# Additive impurity budget from source to layer

**Statement.** A III-V or nitride layer grows from a group III alkyl, a group V hydride and a carrier gas. All three bring in the same impurity element X. The density of X in the layer is

$$[X]=\eta\,N_{\mathrm{III}}\left(y_{\mathrm{III}}+R\,y_{\mathrm V}+S\,y_{\mathrm c}\right).$$

**Conventions.**

- $F_{\mathrm{III}}$, $F_{\mathrm V}$ and $F_{\mathrm c}$ are the numbers of alkyl, hydride and carrier molecules supplied per unit time, impurities not counted. The carrier flow includes the part that passes through the alkyl source.
- $R=F_{\mathrm V}/F_{\mathrm{III}}$ is the V/III ratio and $S=F_{\mathrm c}/F_{\mathrm{III}}$ the carrier/III ratio.
- $y_j$ is the mole fraction of impurity molecules in source $j$, where $j$ stands for III, V or c.
- Each alkyl molecule holds one group III atom, each hydride molecule one group V atom, and each impurity molecule one atom of X.
- $N_{\mathrm{III}}$ is the number of group III atoms per volume of the layer.
- $\phi_X$ and $\phi_{\mathrm{III}}$ are the fractions of the supplied X and group III atoms that end up in the layer. The capture efficiency is $\eta=\phi_X/\phi_{\mathrm{III}}$.

**Premises.** Growth is steady, the mole fractions are kept to first order, and $\eta$ has one value for all three sources. Problems 1 and 2 prove the statement. Problem 3 derives $\eta$ from a transport model, Problems 4 and 5 separate the sources, and Problem 6 treats GaN grown with water in the ammonia.

## Problem 1. Impurity supply per group III atom

Find the number $r$ of X atoms supplied per group III atom, first for any mole fractions below 1 and then to first order. Bound the error of the first-order form.

### Solution

**Result.**

$$r=\frac{y_{\mathrm{III}}}{1-y_{\mathrm{III}}}+R\,\frac{y_{\mathrm V}}{1-y_{\mathrm V}}+S\,\frac{y_{\mathrm c}}{1-y_{\mathrm c}},\qquad r_1=y_{\mathrm{III}}+R\,y_{\mathrm V}+S\,y_{\mathrm c}.$$

With $y_{\max}$ the largest of the three mole fractions,

$$r_1\le r\le \frac{r_1}{1-y_{\max}}.$$

**Proof.** Let source $j$ deliver $G_j$ impurity molecules per unit time next to its $F_j$ host molecules. The definition of the mole fraction is

$$y_j=\frac{G_j}{F_j+G_j},\qquad\text{so that}\qquad G_j=F_j\,\frac{y_j}{1-y_j}.$$

The three streams mix, and their impurity flows add. Each impurity molecule brings one X atom, and the alkyl brings $F_{\mathrm{III}}$ group III atoms per unit time. Division of $G_{\mathrm{III}}+G_{\mathrm V}+G_{\mathrm c}$ by $F_{\mathrm{III}}$ gives $r$.

The expansion $y/(1-y)=y+y^2+\dots$ gives $r_1$ to first order. For the bound, each mole fraction obeys

$$y_j\le\frac{y_j}{1-y_j}\le\frac{y_j}{1-y_{\max}}.$$

Multiplication by the weights 1, $R$ and $S$, followed by summation, gives the stated inequality. The relative error $r/r_1-1$ is therefore at most $y_{\max}/(1-y_{\max})$.

**Consequence.** The weights show how purity demands differ between sources. A mole fraction $y$ in the hydride supplies as much X as a mole fraction $Ry$ in the alkyl. A mole fraction $y$ in the carrier supplies as much as $Sy$ in the alkyl.

## Problem 2. From supply ratio to density in the layer

A layer of area $A$ grows at the rate $g$ (thickness per time). Express $[X]$ through $r$ and the captured fractions, and show which quantities cancel.

### Solution

**Result.**

$$[X]=\frac{\phi_X}{\phi_{\mathrm{III}}}\,N_{\mathrm{III}}\,r=\eta\,N_{\mathrm{III}}\,r.$$

The area, the growth time and the absolute flow $F_{\mathrm{III}}$ cancel at fixed $r$ and $\eta$. With $r$ replaced by $r_1$ this is the additive budget.

**Proof.** In a time $t$ the layer takes up $\phi_{\mathrm{III}}F_{\mathrm{III}}t$ group III atoms. Its volume is this number divided by $N_{\mathrm{III}}$:

$$A\,g\,t=\frac{\phi_{\mathrm{III}}F_{\mathrm{III}}\,t}{N_{\mathrm{III}}},\qquad g=\frac{\phi_{\mathrm{III}}F_{\mathrm{III}}}{A\,N_{\mathrm{III}}}.$$

In the same time it takes up $\phi_X\,r\,F_{\mathrm{III}}\,t$ atoms of X. The density is the ratio of this number to the volume:

$$[X]=\frac{\phi_X\,r\,F_{\mathrm{III}}\,t}{A\,g\,t}=\frac{\phi_X}{\phi_{\mathrm{III}}}\,N_{\mathrm{III}}\,r.$$

The count refers to group III atoms, whichever site X occupies. The formula therefore keeps its form for an impurity on the group V site, such as oxygen in place of nitrogen.

**Range of $\eta$.** Since $\phi_X\le 1$, the definition gives $\eta\le 1/\phi_{\mathrm{III}}$. This bound exceeds 1 when part of the group III supply is lost, so $\eta$ is a ratio of probabilities and may itself exceed 1.

**Different compounds.** If the sources carry X in different molecules, each has its own captured fraction. The same count, made for each source separately, gives

$$[X]=N_{\mathrm{III}}\left(\eta_{\mathrm{III}}\,y_{\mathrm{III}}+\eta_{\mathrm V}\,R\,y_{\mathrm V}+\eta_{\mathrm c}\,S\,y_{\mathrm c}\right).$$

The common factor $\eta$ returns when the three efficiencies are equal.

## Problem 3. Capture efficiency from diffusion and surface reaction

Gas species cross a stagnant layer of thickness $\delta$ by diffusion. The impurity has the diffusion coefficient $D_X$ and is captured at the surface with a first-order rate constant $k$. The group III species has the diffusion coefficient $D_{\mathrm{III}}$ and is captured so fast that its concentration at the surface vanishes. Find $\eta$.

The model has these premises: constant diffusion coefficients, no reactions within the stagnant layer, no convection normal to the surface, no return of captured atoms, and the inlet ratio $r$ at the outer edge of the stagnant layer.

### Solution

**Result.** With $d=D_X/D_{\mathrm{III}}$ and $\kappa=k\delta/D_X$,

$$\eta=d\,\frac{\kappa}{1+\kappa}.$$

**Proof.** Let $z$ be the distance from the surface. In the steady state without reactions the concentration obeys $D_X\,c''(z)=0$, so it is linear in $z$. The flux towards the surface is

$$J_X=D_X\,\frac{c_X(\delta)-c_X(0)}{\delta},$$

and it equals the capture rate $k\,c_X(0)$. Elimination of $c_X(0)$ gives two resistances in series:

$$J_X=\frac{c_X(\delta)}{\delta/D_X+1/k}.$$

The group III flux follows from the same formula for an infinite rate constant:

$$J_{\mathrm{III}}=\frac{D_{\mathrm{III}}\,c_{\mathrm{III}}(\delta)}{\delta}.$$

The layer incorporates X and group III atoms in the ratio of these fluxes. With $c_X(\delta)/c_{\mathrm{III}}(\delta)=r$,

$$\frac{J_X}{J_{\mathrm{III}}}=r\,\frac{D_X}{D_{\mathrm{III}}}\,\frac{1}{1+D_X/(k\delta)}=r\,d\,\frac{\kappa}{1+\kappa}.$$

By Problem 2 the same ratio is $[X]/N_{\mathrm{III}}=\eta r$, which proves the result.

**Limits.** For $\kappa\to\infty$ diffusion sets the capture, and $\eta\to d$. For $\kappa\to0$ the surface sets it, and $\eta$ approaches $d\kappa=k\delta/D_{\mathrm{III}}$, in which $D_X$ no longer appears. The condition $\eta>1$ reads $\kappa(d-1)>1$, so it requires an impurity that diffuses faster than the group III species.

## Problem 4. Growth rate as a test of the source

The alkyl flow is changed while $F_{\mathrm V}$, $F_{\mathrm c}$, all mole fractions and both captured fractions stay fixed. Find how $[X]$ depends on the growth rate $g$, and extract the alkyl contribution from two runs.

### Solution

**Result.**

$$[X]=a+\frac{B}{g},\qquad a=\eta N_{\mathrm{III}}\,y_{\mathrm{III}},\qquad B=\frac{\phi_X}{A}\left(F_{\mathrm V}y_{\mathrm V}+F_{\mathrm c}y_{\mathrm c}\right).$$

Two runs with densities $[X]_1$ and $[X]_2$ at different growth rates $g_1$ and $g_2$ give

$$a=\frac{g_1[X]_1-g_2[X]_2}{g_1-g_2}.$$

**Proof.** The ratios $R$ and $S$ both contain $1/F_{\mathrm{III}}$, so the budget reads

$$[X]=\eta N_{\mathrm{III}}\,y_{\mathrm{III}}+\eta N_{\mathrm{III}}\,\frac{F_{\mathrm V}y_{\mathrm V}+F_{\mathrm c}y_{\mathrm c}}{F_{\mathrm{III}}}.$$

Problem 2 gives $F_{\mathrm{III}}=A\,N_{\mathrm{III}}\,g/\phi_{\mathrm{III}}$. Insertion into the second term, together with $\eta\,\phi_{\mathrm{III}}=\phi_X$, yields $B/g$. Multiplication of $[X]=a+B/g$ by $g$ gives $g[X]=ag+B$. The difference of this equation between the two runs removes $B$ and leaves $a$.

**Consequence.** An impurity from the alkyl has a density independent of the growth rate. An impurity from the hydride or the carrier has a density proportional to $1/g$, because it arrives at a fixed rate and is diluted by the growing layer. These two sources enter through the sum in $B$, so a change of the alkyl flow alone does not separate them.

## Problem 5. Separation of all three sources

The alkyl flow and $\eta$ are now fixed. Run 0 has the ratios $(R,S)$, run 1 has $(R',S)$ with $R'\ne R$, and run 2 has $(R,S')$ with $S'\ne S$. Run 3 repeats run 0 with a known mole fraction $\Delta y$ of the same impurity compound added to the hydride. Find the three contributions, $\eta$ and $y_{\mathrm V}$.

### Solution

**Result.**

$$\eta y_{\mathrm V}=\frac{[X]_1-[X]_0}{N_{\mathrm{III}}(R'-R)},\qquad \eta y_{\mathrm c}=\frac{[X]_2-[X]_0}{N_{\mathrm{III}}(S'-S)},$$

$$\eta y_{\mathrm{III}}=\frac{[X]_0}{N_{\mathrm{III}}}-R\,\eta y_{\mathrm V}-S\,\eta y_{\mathrm c},\qquad \eta=\frac{[X]_3-[X]_0}{N_{\mathrm{III}}\,R\,\Delta y},$$

$$y_{\mathrm V}=\Delta y\,\frac{R}{R'-R}\,\frac{[X]_1-[X]_0}{[X]_3-[X]_0}.$$

**Proof.** Runs 0, 1 and 2 give three linear equations for the products $\eta y_{\mathrm{III}}$, $\eta y_{\mathrm V}$ and $\eta y_{\mathrm c}$. Their coefficient matrix is

$$M=\begin{pmatrix}1&R&S\\1&R'&S\\1&R&S'\end{pmatrix},\qquad \det M=(R'-R)(S'-S).$$

The determinant differs from zero, so the solution is unique. Subtraction of run 0 from run 1 leaves the hydride term, and subtraction of run 0 from run 2 leaves the carrier term. Run 0 then gives the alkyl term.

The first three runs do not fix $\eta$ itself. If all mole fractions are multiplied by a factor $\lambda$ and $\eta$ is divided by $\lambda$, the three densities stay the same. Run 3 removes this freedom: its density exceeds that of run 0 by $\eta N_{\mathrm{III}}R\,\Delta y$, where $\Delta y$ is known. Division of $\eta y_{\mathrm V}$ by $\eta$ gives $y_{\mathrm V}$, and $N_{\mathrm{III}}$ cancels.

## Problem 6. GaN with water in the ammonia

A model GaN layer grows at a V/III ratio of 3000 and a carrier/III ratio of 5000. The mole fraction of water is 10⁻⁸ in the ammonia and 10⁻⁹ in the carrier gas. The alkyl contains a mole fraction 10⁻⁷ of an oxygen compound with one oxygen atom per molecule, assumed to have the same $\eta$ as water.

The assumed Ga density of the layer is 4.4 × 10²² cm$^{-3}$. For the transport model of Problem 3, the assumed parameters are $d=$ 2 and $\kappa=$ 0.01.

Find:

1. the oxygen density and the share of each source;
2. the largest water mole fraction in the ammonia that keeps the oxygen density at or below 10¹⁶ cm$^{-3}$;
3. the V/III ratio at which ammonia supplies as much oxygen as the other two sources together, with $S$ fixed;
4. the change in oxygen density when the alkyl flow is halved as in Problem 4;
5. the water mole fraction that must be added to the ammonia to double the oxygen density.

### Solution

**Result.** The model layer contains 3.06 × 10¹⁶ oxygen atoms per cm$^3$, and ammonia supplies 85.5 % of them. The limit on water in the ammonia is a mole fraction of 2.13 × 10⁻⁹.

**Part 1.** Problem 3 gives $\eta=d\kappa/(1+\kappa)=$ 0.0198. The three terms of the budget are:

| Source | Term | O atoms supplied per Ga atom | O density in layer (cm$^{-3}$) | Share (%) |
|---|---|---|---|---|
| Alkyl | $y_{\mathrm{III}}$ | 1.00 × 10⁻⁷ | 8.71 × 10¹³ | 0.285 |
| Ammonia | $R\,y_{\mathrm V}$ | 3.00 × 10⁻⁵ | 2.61 × 10¹⁶ | 85.5 |
| Carrier | $S\,y_{\mathrm c}$ | 5.00 × 10⁻⁶ | 4.36 × 10¹⁵ | 14.2 |
| Sum | $r_1$ | 3.51 × 10⁻⁵ | 3.06 × 10¹⁶ | 100 |

The alkyl has the largest mole fraction of the three sources and the smallest share, because its weight is 1. By Problem 1 the first-order form is in error by a relative amount of at most 1.00 × 10⁻⁷.

With separate efficiencies as in Problem 2, the alkyl term would equal the ammonia term if the oxygen compound in the alkyl were captured 300 times as efficiently as water.

**Part 2.** Let $[X]_{\mathrm t}$ be the permitted density. The budget, solved for the hydride mole fraction, gives

$$y_{\mathrm V}\le\frac{1}{R}\left(\frac{[X]_{\mathrm t}}{\eta N_{\mathrm{III}}}-y_{\mathrm{III}}-S\,y_{\mathrm c}\right).$$

The right side is 2.13 × 10⁻⁹, so the water content of the ammonia must fall by a factor of 4.70. Perfectly dry ammonia would leave 4.44 × 10¹⁵ cm$^{-3}$ from the alkyl and the carrier. This floor lies below the permitted density, so the target can be met by drying the ammonia alone.

The water mole fraction $y_{\mathrm V}$ in the ammonia is varied in the plot, with $R=$ 3000, $S=$ 5000, $y_{\mathrm{III}}=$ 10⁻⁷, $y_{\mathrm c}=$ 10⁻⁹, $\eta=$ 0.0198 and $N_{\mathrm{III}}=$ 4.4 × 10²² cm$^{-3}$ held fixed. The total oxygen density follows the ammonia contribution in wet ammonia and levels off at the floor set by the alkyl and the carrier in dry ammonia. It crosses the permitted density at the limit on $y_{\mathrm V}$, where the floor already makes up a visible part of the total.

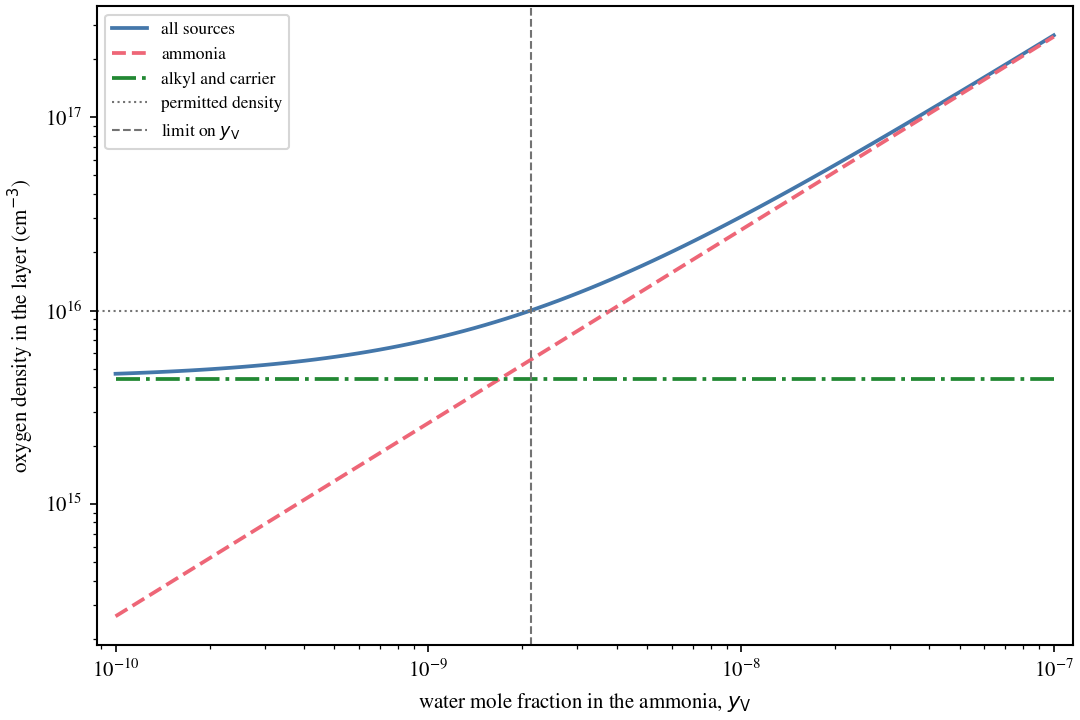

**Part 3.** Equality of the contributions means $R\,y_{\mathrm V}=y_{\mathrm{III}}+S\,y_{\mathrm c}$, hence

$$R_{\mathrm{eq}}=\frac{y_{\mathrm{III}}+S\,y_{\mathrm c}}{y_{\mathrm V}}.$$

The value is 510. The given V/III ratio lies above it, so ammonia is the larger contributor.

**Part 4.** Halving the alkyl flow doubles both $R$ and $S$. With $f=y_{\mathrm{III}}/r_1$ for the alkyl share, the density changes by the factor

$$\frac{y_{\mathrm{III}}+2R\,y_{\mathrm V}+2S\,y_{\mathrm c}}{r_1}=2-f.$$

The factor is 1.997. Slower growth at fixed ammonia and carrier flows thus raises the oxygen density of the model layer.

**Part 5.** The added term $R\,\Delta y$ must equal the original sum $r_1$, so $\Delta y=r_1/R=$ 1.17 × 10⁻⁸. With this addition as run 3 of Problem 5, the difference $[X]_3-[X]_0$ equals $[X]_0$, and the efficiency follows as $\eta=[X]_0/(N_{\mathrm{III}}R\,\Delta y)$.